\section*{Premises and conventions}

A crystal with one atom per cell fills a periodic box of $N$ cells that is compatible with its space group. Each site carries the same finite set of atomic-like orbitals $|n\rangle$, where $n$ stands for site and orbital. The orbitals are linearly independent, orthonormal within a site, and come in complete angular-momentum shells with one radial function per shell. With
\begin{equation}
S_{mn}=\langle m|n\rangle ,\qquad H_{mn}=\langle m|\hat H|n\rangle ,\qquad HC=E\,SC ,
\label{gep}
\end{equation}
both matrices are Hermitian. $S$ is positive definite, since $c^\dagger Sc=\|\sum_n c_n|n\rangle\|^2>0$ for $c\neq0$.

Bloch sums $|\mathbf k\alpha\rangle=N^{-1/2}\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}|\mathbf R\alpha\rangle$ turn (\ref{gep}) into one small problem per $\mathbf k$, with
\begin{equation}
H_{\alpha\beta}(\mathbf k)=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\langle \mathbf 0\alpha|\hat H|\mathbf R\beta\rangle
\end{equation}
and likewise for $S(\mathbf k)$.

In the two-centre form, an integral between two sites depends on the vector joining them alone. It is a Slater--Koster combination of $\sigma,\pi,\delta$ integrals, which are defined by the angular momentum about the bond axis.

\section*{L\"owdin orbitals}

Diagonalise $S=U\,\mathrm{diag}(s_j)\,U^\dagger$ with $s_j>0$, and set $S^{-1/2}=U\,\mathrm{diag}(s_j^{-1/2})\,U^\dagger$. Define
\begin{equation}
|\psi_n\rangle=\sum_m|m\rangle\,(S^{-1/2})_{mn}.
\end{equation}
Their overlap matrix is $S^{-1/2}SS^{-1/2}=1$. Putting $C=S^{-1/2}D$ in (\ref{gep}) and multiplying by $S^{-1/2}$ from the left gives
\begin{equation}
H'D=ED,\qquad H'=S^{-1/2}HS^{-1/2}.
\label{low}
\end{equation}
The energies are unchanged.

\textbf{Symmetry.} A space-group operation $g$ permutes the sites and rotates each shell into itself:
\begin{equation}
\hat g|n\rangle=\sum_m|m\rangle P_{mn}(g).
\end{equation}
$P$ is a site permutation combined with unitary rotations within the shells, so it is unitary. The operator $\hat g$ preserves scalar products, hence $S=P^\dagger SP$, that is, $PS=SP$. Since $\hat g$ commutes with $\hat H$, also $PH=HP$. By $PS=SP$, $P$ maps every eigenspace of $S$ into itself. On each eigenspace $S^{-1/2}$ is a number, so $PS^{-1/2}=S^{-1/2}P$. Therefore
\begin{equation}
\hat g|\psi_n\rangle=\sum_m|m\rangle(PS^{-1/2})_{mn}=\sum_m|m\rangle(S^{-1/2}P)_{mn}=\sum_p|\psi_p\rangle P_{pn}.
\end{equation}
The orthogonalised orbitals transform with the same matrices as the original ones, and $H'$ obeys the same space-group selection rules as $H$.

\section*{What orthogonalisation does to two-centre integrals}

Write $S=1+O$ and let all eigenvalues of $O$ be smaller than 1 in magnitude. Then $S^{-1/2}=1-\tfrac12O+\dots$, and (\ref{low}) becomes
\begin{equation}
H'=H^{(1)}+\text{terms of second order in }O,\qquad H^{(1)}=H-\tfrac12(OH+HO).
\label{first}
\end{equation}
An element of the correction contains
\begin{equation}
(OH)_{ij}=\sum_l O_{il}H_{lj}.
\end{equation}
Terms with $l$ on the site of $j$ involve two centres. Terms with $l$ on the site of $i$ vanish, because the orbitals are orthonormal within a site. All other terms involve a third centre.

\textbf{Range.} If $O$ and $H$ vanish beyond a distance $r_c$, the product can connect sites up to $2r_c$ apart. For three s orbitals in a row, with overlap $S_1$ and integral $H_1$ between neighbours and none between the ends, (\ref{first}) gives the ends the integral $-S_1H_1$.

\textbf{Loss of the two-centre form.} Put p shells on sites 1 and 2 of the $x$ axis and an s orbital on site 3, in the $xy$ plane above their midpoint. Before orthogonalisation the $p_y$--$p_y$ and $p_z$--$p_z$ integrals between sites 1 and 2 are equal, both being $V_{pp\pi}$. Let $m$ be the $y$ direction cosine of the vectors from site 3 to sites 1 and 2. The s orbital has overlap $mS_{sp\sigma}$ and integral $mV_{sp\sigma}$ with each $p_y$, and zero with each $p_z$. With equal on-site energies for $p_y$ and $p_z$, the two-centre corrections are the same for $y$ and $z$, so
\begin{equation}
H^{(1)}_{1y,2y}-H^{(1)}_{1z,2z}=-m^2S_{sp\sigma}V_{sp\sigma}.
\end{equation}
One $\pi$ integral no longer describes both elements. The symmetry of the atomic arrangement survives, but the axial symmetry of the isolated bond does not.

\section*{Transformations that energy differences cannot see}

\textbf{Change of orbitals.} Let $T$ be invertible and commute with all $P(g)$. Lattice translations are among the $g$, so $T$ is block diagonal, with blocks $T(\mathbf k)$. Replace
\begin{equation}
H\to T^\dagger HT,\qquad S\to T^\dagger ST .
\label{cong}
\end{equation}
Then
\begin{equation}
\det\!\big[T^\dagger(H-ES)T\big]=|\det T|^2\det(H-ES),
\end{equation}
with the same roots $E$ at each $\mathbf k$. The new matrices still commute with every $P(g)$. L\"owdin's choice is $T=S^{-1/2}$.

Orthogonality leaves some freedom. With $S=1$, any unitary $T$ that commutes with all $P(g)$ keeps $S=1$ and turns $H'$ into $T^\dagger H'T$. This differs from $H'$ unless the two commute. For one orbital per cell $T(\mathbf k)$ is a phase, and $H'(\mathbf k)=E(\mathbf k)$ is fixed.

Without orthogonality even one band leaves a free function. Any $S(\mathbf k)>0$ with the symmetry of $E(\mathbf k)$ and zone average 1 gives, together with $H(\mathbf k)=E(\mathbf k)S(\mathbf k)$, the prescribed band.

\textbf{Change of energy zero.} For a real constant $c$,
\begin{equation}
\det\!\big[(H+cS)-(E+c)S\big]=\det(H-ES).
\label{shift}
\end{equation}
So $H\to H+cS$ shifts all bands by $c$. It changes each intersite integral by $cS_{mn}$, while in the orthogonal form $H'\to H'+c$ changes the diagonal alone.

The truncated form (\ref{first}) does not keep this property. Inserting $H+c(1+O)$ changes $H^{(1)}$ by
\begin{equation}
c\,\big[1+O-O(1+O)\big]=c\,(1-O^2)
\end{equation}
instead of $c$.

\section*{One s band on the fcc lattice}

Let $a$ be the cubic lattice constant and $c_x=\cos(k_xa/2)$, and so on. The sums of $e^{i\mathbf k\cdot\mathbf R}$ over the 12 nearest and 6 second neighbours are
\begin{equation}
\gamma_1=4(c_xc_y+c_yc_z+c_zc_x),\qquad
\gamma_2=2(\cos k_xa+\cos k_ya+\cos k_za).
\end{equation}
Since $\gamma_1$ is linear in each cosine, its extreme values are attained among the points $c_x,c_y,c_z=\pm1$, so $-4\le\gamma_1\le12$.

\textbf{Non-orthogonal model.} Take the on-site energy $\varepsilon$, the nearest-neighbour integral $H_1$ and the overlap $S_1$:
\begin{equation}
E=\frac{\varepsilon+H_1\gamma_1}{1+S_1\gamma_1}
=\varepsilon+\frac{\tau\gamma_1}{1+S_1\gamma_1},\qquad \tau=H_1-\varepsilon S_1 .
\label{non}
\end{equation}
Under $\varepsilon\to\varepsilon+c$, $H_1\to H_1+cS_1$ the combination $\tau$ is invariant, as (\ref{shift}) requires.

\textbf{Its first-order L\"owdin form.} With $\varepsilon=0$, (\ref{first}) gives $H_1\gamma_1-S_1H_1\gamma_1^2$. Products of cosines expand to
\begin{equation}
\gamma_1^2=12+4\gamma_1+4\gamma_2+2\gamma_3+\gamma_4,
\end{equation}
where $\gamma_3$ and $\gamma_4$ are the sums over the 24 third and 12 fourth neighbours. The second-neighbour integral is thus $-4S_1H_1$, one term $-S_1H_1$ for each of the four common neighbours. Integrals also appear in the third and fourth shells.

\textbf{Its full L\"owdin form} is $E(\mathbf k)$ itself. For $S_1\tau\neq0$ it has infinite range. At complex wavevectors with $\gamma_1=-1/S_1$ the denominator in (\ref{non}) vanishes and the numerator equals $-\tau/S_1\neq0$, whereas a finite Fourier sum has no poles.

\textbf{Orthogonal model of finite range.} Take
\begin{equation}
E=\varepsilon'+t_1\gamma_1+t_2\gamma_2 .
\label{orth}
\end{equation}

\textbf{Fits to three energies.} Let the data be the energies at $\Gamma$, at $L=(\pi/a)(1,1,1)$ and at $X=(2\pi/a)(1,0,0)$. There $(\gamma_1,\gamma_2)$ equals $(12,6)$, $(0,-6)$ and $(-4,6)$. Put $A=E_\Gamma-E_L$ and $B=E_X-E_L$, with $A<0<B$.

Model (\ref{non}) gives $\varepsilon=E_L$ and
\begin{equation}
A(1+12S_1)=12\tau,\qquad B(1-4S_1)=-4\tau .
\end{equation}
Adding three times the second equation to the first eliminates $\tau$:
\begin{equation}
S_1=\frac{A+3B}{12(B-A)},\qquad \tau=\frac{AB}{3(B-A)} .
\label{fitnon}
\end{equation}
Then $1+12S_1=4B/(B-A)$ and $1-4S_1=-4A/[3(B-A)]$ are both positive, so $S(\mathbf k)>0$ throughout the zone.

Model (\ref{orth}) gives $A=12t_1+12t_2$ and $B=-4t_1+12t_2$, hence
\begin{equation}
t_1=\frac{A-B}{16},\qquad t_2=\frac{A+3B}{48}=-4S_1t_1,\qquad \varepsilon'=E_L+6t_2 .
\label{fitorth}
\end{equation}
The combination $A+3B$ is read as an overlap in one fit and as a second-neighbour integral in the other.

\section*{Numerical illustration: a model band with the lattice and work function of Cu}

Copper is fcc, and its (100) work function is $\phi$ = 4.73 eV (Patra 2017). The band is a model. Counted from the Fermi level, its energies are assumed to be $E_\Gamma$ = −4.5 eV and $E_X$ = 3.0 eV, and the Fermi level is assumed to coincide with $E_L$. Then $E_L=0$, and $A$ and $B$ are the two stated energies.

The vacuum level just outside the (100) face lies $\phi$ above the Fermi level. Taking it as the zero means $c=-\phi$, so $H_1$ changes by $-\phi S_1$. Equations (\ref{fitnon}) and (\ref{fitorth}) give the following integrals, with energies in eV.

\begin{center}
\begin{tabular}{lcccc}
Fit and energy zero & on-site & nearest & second & overlap $S_1$\\
\hline
non-orthogonal, Fermi level & 0 & −0.600 & 0 & 0.0500\\
non-orthogonal, vacuum level & −4.73 & −0.837 & 0 & 0.0500\\
orthogonal, Fermi level & 0.562 & −0.469 & 0.0938 & 0\\
orthogonal, vacuum level & −4.17 & −0.469 & 0.0938 & 0
\end{tabular}
\end{center}

All four sets reproduce the three energies relative to the Fermi level. The change of zero alone alters the non-orthogonal nearest-neighbour integral by 39.4 per cent of its size and leaves the orthogonal one as it was.

At $W=(2\pi/a)(1,\tfrac12,0)$, where $\gamma_1=-4$ and $\gamma_2=2$, the non-orthogonal fit gives 3.000 eV and the orthogonal one 2.625 eV above the Fermi level. The difference is $4t_2$ = 0.375 eV. A fourth energy can therefore separate these two truncated models. It cannot separate the non-orthogonal set from its full L\"owdin form, which has the same energy at every $\mathbf k$. The band energies determine the integrals of this model once the energy zero, the overlaps and the range allowed to each matrix have been prescribed.

The two fitted bands meet at $L$, $\Gamma$ and $X$ but separate between these points, and from $X$ to $W$ the non-orthogonal band stays flat while the orthogonal one falls. The curves show models (\ref{non}) and (\ref{orth}) along the path $L$–$\Gamma$–$X$–$W$, with energies counted from the Fermi level and both fits fixed by $E_L=0$, $E_\Gamma$ = −4.5 eV and $E_X$ = 3.0 eV.

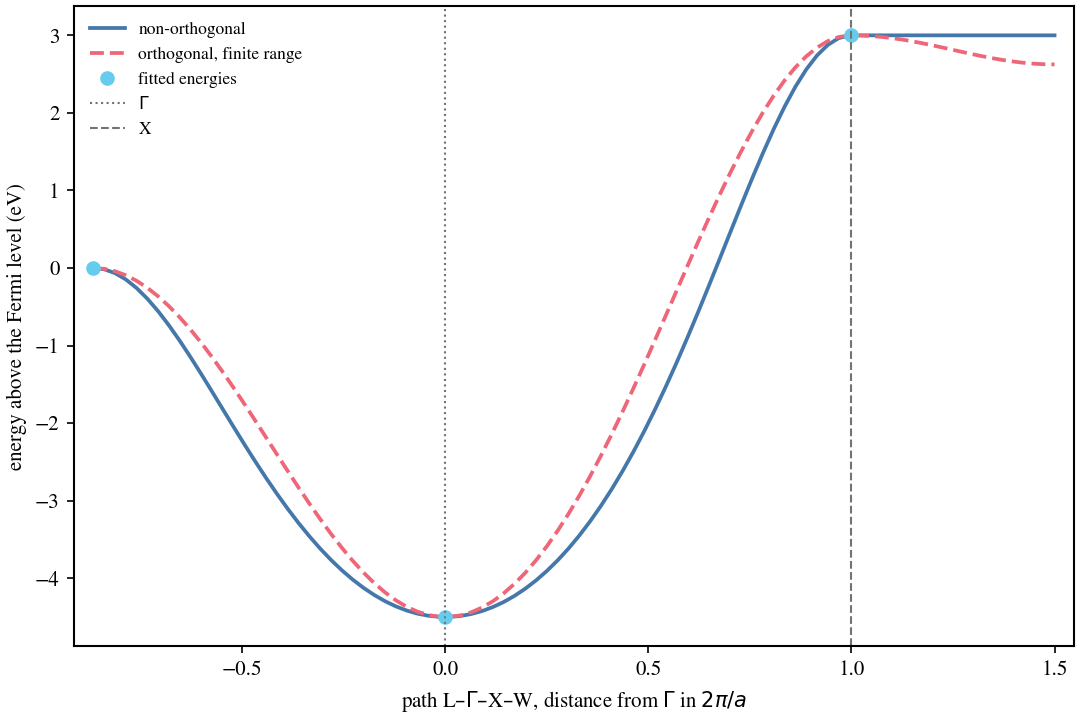

